Resistance drift in an amorphous memory cell was calculated with a model in which defects relax irreversibly over evenly distributed energy barriers, each at a constant rate. Before the anneal, cells A, B and C were each stored once, at a different constant temperature $T_s$ for a different time $t_s$. We ask whether both can be recovered from the drift at an annealing temperature $T_A = 400$ K. The resistance alone hardly separates the cells: they start on a common plateau and end on a common line (Fig. 1a). Their excess over a cell with no storage does separate them (Fig. 1b).

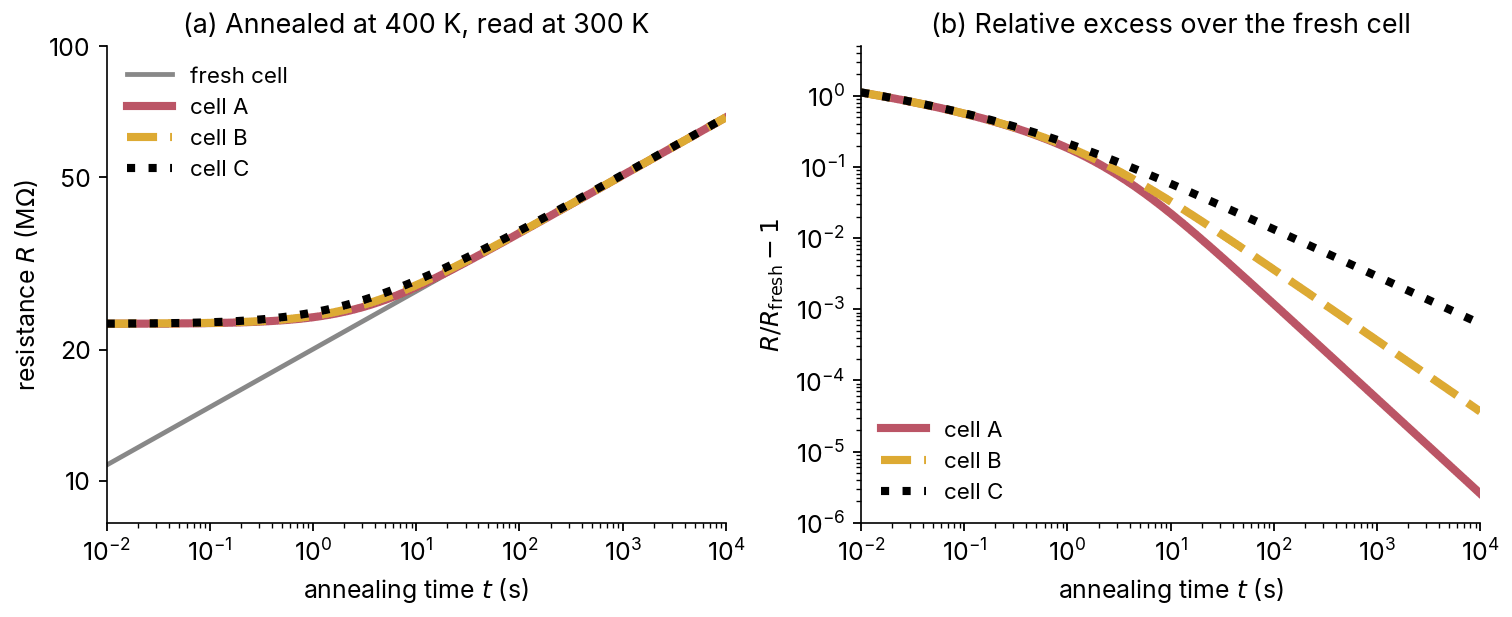

**Figure 1.** Calculated drift of three cells with different storage histories. (a) Resistance read at 300 K after annealing at 400 K for a time $t$; the grey line is a fresh cell, annealed without prior storage. (b) Relative excess of each stored cell over the fresh one. All axes are logarithmic. Each point represents a separate, identically prepared cell; crystallization and relaxation during the read are left out.

Beyond about $10^2$ s the curves in Fig. 1b are nearly straight, and their slopes reveal the storage temperature. By then the anneal has crossed most of the barriers that storage had crossed. The remaining excess comes from the few defects with still higher barriers $E$ that happened to relax in storage, a fraction proportional to $e^{-E/kT_s}$, where $k$ is Boltzmann's constant. The anneal reaches barriers $E \approx kT_A\ln(ft)$, with attempt frequency $f = 10^{13}$ s$^{-1}$, so the excess falls as $t^{-T_A/T_s}$. For cell A we read $1.2\times10^{-3}$ at $10^2$ s and $2.6\times10^{-6}$ at $10^4$ s. This is a fall of 2.66 decades over two decades of time, a slope of $-1.33$, and hence $T_s \approx 400/1.33 \approx 300$ K. The dashed curve loses one decade per decade: cell B was stored at the annealing temperature itself. The dotted curve is shallower still, so cell C was stored hotter than it was annealed; its slope gives the temperature in the same way.

The storage time follows from Fig. 1a. Extended to the right, the plateau meets the grey line at $t_{\mathrm{eq}} \approx 3$ s, the 400 K anneal that would have done the same work as the storage. Equating the barriers reached gives, to within a factor of order one,

$$f t_s \approx (f t_{\mathrm{eq}})^{T_A/T_s}.$$

For cell A this is $(3\times10^{13})^{4/3} \approx 9\times10^{17}$, or $t_s \approx 9\times10^4$ s, about a day. For cell C the same relation gives only about 0.1 ms. The plateau thus records how far storage went, and the decay of the excess records how hot it was.